# Crater volume of a Gaussian laser spot and the $e^2$ optimum

## Statement

A laser pulse of energy $E$ falls at normal incidence on a flat target. Its fluence, the incident energy per unit area, is

$$F(r)=F_0\,e^{-2r^2/w^2},$$

where $r$ is the distance from the beam axis, $F_0$ the peak fluence and $w$ the radius at which the fluence has dropped to $1/e^2$ of its peak. Where $F$ exceeds a threshold $F_{\rm th}$, the pulse removes material to the depth

$$h=\frac1\alpha\ln\frac{F}{F_{\rm th}},$$

and elsewhere it removes none. The length $1/\alpha$ is the depth over which the deposited energy density falls by a factor $e$. With $L=\ln(F_0/F_{\rm th})>0$ the following results hold.

1. **Volume per pulse:** $V=\dfrac{\pi w^2}{4\alpha}L^2$.
2. **Optimum:** at fixed $E$ and variable $w$, the volume is greatest at $F_0=e^2F_{\rm th}$.
3. **Values at the optimum:**

$$w_*^2=\frac{2E}{\pi e^2F_{\rm th}},\qquad V_*=\frac{2E}{e^2\alpha F_{\rm th}}.$$

The crater then has radius $w_*$ and central depth $2/\alpha$.

The premises are that $\alpha$, $F_{\rm th}$ and the absorbed fraction $A$ of the light depend neither on fluence nor on spot size, and that absorbed energy stays where it was deposited until removal is decided. The pulse duration then does not appear in the formulas. The problems below prove the results in order and apply them to picosecond ablation of graphite for carbon films.

## Problem 1. The logarithmic depth law

Light enters the target with absorbed fluence $AF$ and is attenuated by the Beer–Lambert law with coefficient $\alpha$. Material is removed wherever the deposited energy per unit volume reaches a value $u_{\rm th}$. Find the removed depth and the threshold fluence.

### Solution

The fluence that passes depth $z$ is $AFe^{-\alpha z}$. The energy deposited per unit volume is the rate at which this fluence decreases with depth:

$$u(z)=-\frac{d}{dz}\left(AFe^{-\alpha z}\right)=A\alpha F e^{-\alpha z}.$$

This density is highest at the surface and falls steadily with $z$. Removal therefore begins when $u(0)=u_{\rm th}$, which gives

$$F_{\rm th}=\frac{u_{\rm th}}{A\alpha}.$$

For $F>F_{\rm th}$ the removed layer reaches from the surface to the depth $h$ at which $u(h)=u_{\rm th}$. Hence $Fe^{-\alpha h}=F_{\rm th}$, and

$$h=\frac1\alpha\ln\frac{F}{F_{\rm th}}.$$

Multiplying the fluence by $e$ adds one length $1/\alpha$ to the depth. Since energy is not redistributed, the law applies separately at each distance $r$ from the axis, with the local fluence $F(r)$.

## Problem 2. Pulse energy and crater radius

Express the peak fluence through $E$ and $w$. Then find the crater profile and its radius $r_c$.

### Solution

The pulse energy is the fluence integrated over the surface. With $s=r^2$, so that $2\pi r\,dr=\pi\,ds$,

$$E=\pi F_0\int_0^\infty e^{-2s/w^2}ds=\frac{\pi w^2}{2}F_0,
\qquad F_0=\frac{2E}{\pi w^2}.$$

The peak fluence is thus twice the ratio of pulse energy to the area $\pi w^2$.

Inserting $F(r)$ into the depth law turns the Gaussian into a parabola:

$$h(r)=\frac1\alpha\left(L-\frac{2r^2}{w^2}\right).$$

The edge lies where $h=0$, so

$$r_c^2=\frac{w^2}{2}L.$$

The crater radius and the beam radius are different quantities. They coincide when $L=2$, because the fluence at $r=w$ is $F_0/e^2$, which equals the threshold when $F_0=e^2F_{\rm th}$.

## Problem 3. The crater volume

Calculate the removed volume by summing cylindrical shells, and confirm it by summing horizontal slices.

### Solution

**Shells.** A shell of radius $r$ and width $dr$ contributes $2\pi r\,h(r)\,dr$. Again with $s=r^2$,

$$V=\frac{\pi}{\alpha}\int_0^{w^2L/2}\left(L-\frac{2s}{w^2}\right)ds
=\frac{\pi}{\alpha}\left(\frac{w^2L^2}{2}-\frac{w^2L^2}{4}\right)
=\frac{\pi w^2}{4\alpha}L^2.$$

**Slices.** At depth $z$ the crater is a disc whose radius satisfies $h(r)=z$. Its area is $\frac{\pi w^2}{2}(L-\alpha z)$. Integration down to the central depth $L/\alpha$ gives

$$V=\frac{\pi w^2}{2}\int_0^{L/\alpha}(L-\alpha z)\,dz=\frac{\pi w^2}{4\alpha}L^2.$$

The two sums agree. One factor $L$ comes from the crater area $\pi r_c^2=\pi w^2L/2$, the other from the mean depth $L/(2\alpha)$, which is half the central depth.

## Problem 4. The optimum at fixed pulse energy

The pulse energy is fixed and the spot radius can be changed by focusing. Find the peak fluence that removes the greatest volume. Compare it with the peak fluence that gives the widest crater, and with the best operating point when $w$ is fixed and $E$ is varied.

### Solution

**Greatest volume.** A tighter focus raises $F_0$ but shrinks the spot. Problem 2 gives $w^2=2E/(\pi F_0)$, and $F_0=F_{\rm th}e^L$. Therefore

$$V=\frac{E}{2\alpha F_0}L^2=\frac{E}{2\alpha F_{\rm th}}\,L^2e^{-L}.$$

All dependence on focusing is now in $L^2e^{-L}$, whose derivative is

$$\frac{d}{dL}\left(L^2e^{-L}\right)=L(2-L)e^{-L}.$$

It is positive for $0<L<2$ and negative for $L>2$. The volume thus has a single maximum over all spots that ablate, at $L=2$, or

$$F_0=e^2F_{\rm th}.$$

Substitution gives $w_*$ and $V_*$ as stated at the head of the entry. The ratio $F_0/F_{\rm th}$ at the optimum is 7.39, whatever the values of $E$, $\alpha$ and $F_{\rm th}$.

**Widest crater.** At fixed energy,

$$r_c^2=\frac{w^2L}{2}=\frac{E}{\pi F_{\rm th}}Le^{-L}.$$

The derivative of $Le^{-L}$ is $(1-L)e^{-L}$, so the widest crater occurs at $F_0=eF_{\rm th}$. A focus adjusted for the widest visible crater yields the fraction $e/4$, or 0.680, of the greatest volume.

**Fixed spot radius.** Now $F_0$ is proportional to $E$, and $V=\pi w^2L^2/(4\alpha)$ grows with $E$ throughout the ablating range. The volume itself has no maximum. The volume per unit pulse energy is

$$\frac VE=\frac{1}{2\alpha F_{\rm th}}L^2e^{-L},$$

which is the function already maximised. It too peaks at $F_0=e^2F_{\rm th}$.

## Problem 5. Why the exponent is two

Replace the Gaussian by a flat spot of uniform fluence $F$ and the same pulse energy. Find its optimum and compare the greatest volumes.

### Solution

The flat spot has area $E/F$ and removes a layer of uniform depth. Its volume is

$$V_{\rm flat}=\frac{E}{\alpha F}\ln\frac{F}{F_{\rm th}}
=\frac{E}{\alpha F_{\rm th}}\,\ell e^{-\ell},\qquad \ell=\ln\frac{F}{F_{\rm th}}.$$

The maximum lies at $\ell=1$, so $F=eF_{\rm th}$ and $V_{\rm flat}=E/(e\alpha F_{\rm th})$.

Here the ablated area is set by the beam and the logarithm enters once, through the depth. With a Gaussian beam the ratio of crater area to beam area, $\pi r_c^2/(\pi w^2)=L/2$, also grows with the peak fluence, and the logarithm enters twice. The second factor moves the optimum from $e$ to $e^2$.

The ratio of the greatest volumes is

$$\frac{V_*}{V_{\rm flat}}=\frac{2/e^2}{1/e}=\frac2e.$$

At equal energy the best Gaussian spot removes 0.736 of the volume removed by the best flat spot.

The flat spot reaches its higher maximum at $e$ times the threshold, while the Gaussian spot peaks at $e^2$, just where the two curves cross. Plotted is the removed volume in units of $E/(\alpha F_{\rm th})$ against the ratio of peak fluence to threshold, with $E$, $\alpha$ and $F_{\rm th}$ held fixed; for the flat spot the peak fluence is the uniform fluence $F$.

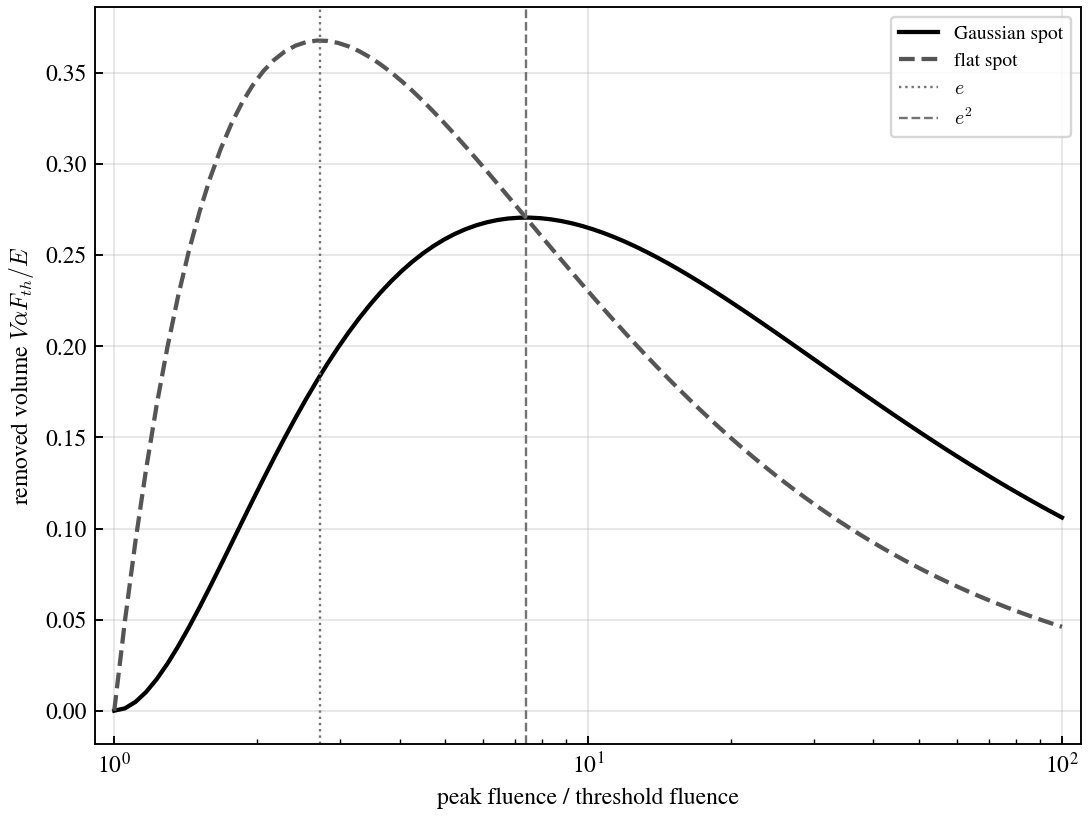

## Problem 6. Where the absorbed energy goes

Divide the absorbed energy $AE$ into four parts: energy outside the crater edge, energy below the crater floor, the threshold energy $u_{\rm th}V$ of the removed material, and the excess energy of that material. Evaluate the parts at the optimum.

### Solution

**Outside the edge.** Integrating the Gaussian from $r_c$ outward gives $\frac{\pi w^2}{2}F(r_c)=\frac{\pi w^2}{2}F_{\rm th}$. Divided by $E=\frac{\pi w^2}{2}F_0$, this is the share $e^{-L}$.

**Below the floor.** At the floor the remaining absorbed fluence is $AFe^{-\alpha h}=AF_{\rm th}$, the same at every point of the crater. Multiplication by the crater area $\pi w^2L/2$ and division by $AE$ give the share $Le^{-L}$.

**Threshold energy.** From Problem 1, $u_{\rm th}=A\alpha F_{\rm th}$. Hence

$$\frac{u_{\rm th}V}{AE}=\frac{A\alpha F_{\rm th}\,\pi w^2L^2/(4\alpha)}{A\pi w^2F_0/2}=\frac{L^2}{2}e^{-L}.$$

**Excess.** The rest is $1-e^{-L}\left(1+L+\tfrac12L^2\right)$.

| Part of the absorbed energy | Share | Value at $L=2$ |
|---|---|---|
| Outside the crater edge | $e^{-L}$ | 0.135 |
| Below the crater floor | $Le^{-L}$ | 0.271 |
| Threshold energy of removed material | $\frac12L^2e^{-L}$ | 0.271 |
| Excess energy of removed material | remainder | 0.323 |

The optimum maximises the third share. Below it, too much energy is left in the target. Above it, the growing excess goes into material that would have been removed anyway. At $L=2$ the second and third shares are equal.

## Problem 7. Tolerance of the focus

The pulse energy is fixed, but the spot radius is $w$ instead of $w_*$. Find the relative volume and the range of radii that keeps at least a fraction 0.9 of the maximum.

### Solution

Let $\sigma=\ln(w/w_*)$. At fixed energy $F_0$ varies as $w^{-2}$, so $L=2-2\sigma$. Since $V$ is proportional to $w^2L^2$,

$$\frac{V}{V_*}=(1-\sigma)^2e^{2\sigma},\qquad \sigma<1.$$

At $\sigma=1$, or $w=e\,w_*$, the peak fluence has fallen to the threshold and ablation stops. Expansion about the optimum gives

$$\frac{V}{V_*}=1-\sigma^2+O(\sigma^3).$$

The linear term is absent, so a small focusing error costs volume in second order.

For the required fraction $q$, the limits solve $(1-\sigma)e^\sigma=\sqrt q$. The left side rises for $\sigma<0$ and falls for $\sigma>0$, which gives one root on each side. The permitted range is

$w/w_*$ from 0.697 to 1.34.

## Problem 8. Picosecond ablation of graphite for a carbon film

Picosecond pulses of 10⁻⁴ J strike graphite at a rate of 10⁵ s⁻¹. The beam moves between pulses, so that each pulse meets a fresh flat surface. A substrate faces the target at a distance of 10 cm. Find the best spot radius, the crater, the number of atoms removed per pulse and the film growth rate on the axis. Compare with spot radii of 20 µm and 60 µm.

The model assumes an energy deposition depth $1/\alpha$ of 30 nm and an absorbed fraction $A$ of 0.7. It also assumes that $u_{\rm th}$ equals the cohesive energy per unit volume, and that all removed material leaves as atoms.

### Solution

**Atomic density.** The cell of AB-stacked graphite holds two honeycomb layers with two atoms each. Its volume is $\frac{\sqrt3}{2}a^2c$, so

$$n=\frac{8}{\sqrt3\,a^2c}.$$

The compiled lattice constants are $a$ = 2.461 Å (300 K, Wikipedia) and $c$ = 6.7076 Å (297 K, Lebedeva 2016). They give $n$ = 1.14 × 10²³ cm⁻³.

**Threshold.** The compiled cohesive energy is 7.374 eV per atom (0 K, Shin 2014). The assumed threshold density is $u_{\rm th}=nE_{\rm coh}$ = 1.34 × 10⁵ J/cm³. Problem 1 then gives

$$F_{\rm th}=\frac{nE_{\rm coh}}{A\alpha},$$

which is 0.576 J/cm². This is the threshold of the model, since it rests on the assumed $A$, $\alpha$ and removal criterion.

**Best spot.** The optimum peak fluence $e^2F_{\rm th}$ is 4.25 J/cm². The corresponding radius is

$$w_*=\sqrt{\frac{2E}{\pi e^2F_{\rm th}}},$$

or 38.7 µm. By Problem 7, radii from 27.0 µm to 51.7 µm keep at least the fraction 0.9 of the greatest volume.

**Crater.** The crater radius equals $w_*$. The central depth $2/\alpha$ is 60 nm, less than one hundredth of the radius. The volume is $V_*$ = 141 µm³, and it contains $N=nV_*$ = 1.60 × 10¹³ atoms.

**Film growth.** Let the atoms leave a point source with an angular distribution proportional to $\cos^p\theta$, with an assumed exponent $p$ of 4. Because

$$\int_0^{\pi/2}\cos^p\theta\;2\pi\sin\theta\,d\theta=\frac{2\pi}{p+1},$$

the number per unit solid angle on the axis is $N(p+1)/(2\pi)$. At distance $d$ this is spread over an area $d^2$ per unit solid angle. If every arriving atom sticks, as the model assumes, a film of atomic density $n_f$ grows on the axis at the rate

$$G=\frac{f\,N(p+1)}{2\pi d^2n_f},$$

where $f$ is the pulse rate. With an assumed $n_f$ of 1.5 × 10²³ cm⁻³, the best spot gives $G$ = 0.851 nm/s.

**Comparison at the same pulse energy.** For each radius, $F_0=2E/(\pi w^2)$ and the volume formula of Problem 3 give the following model values.

| Spot | $w$ (µm) | $F_0/F_{\rm th}$ | Central depth (nm) | $V$ (µm³) | $G$ (nm/s) |
|---|---|---|---|---|---|
| Tight | 20 | 27.6 | 99.6 | 104 | 0.626 |
| Best | 38.7 | 7.39 | 60 | 141 | 0.851 |
| Wide | 60 | 3.07 | 33.7 | 107 | 0.644 |

The tight spot digs deeper and the wide spot stays shallower, yet both remove less graphite than the spot with $F_0=e^2F_{\rm th}$. With the angular distribution and sticking held fixed, the growth rate follows the volume, and the same focus gives the fastest film growth.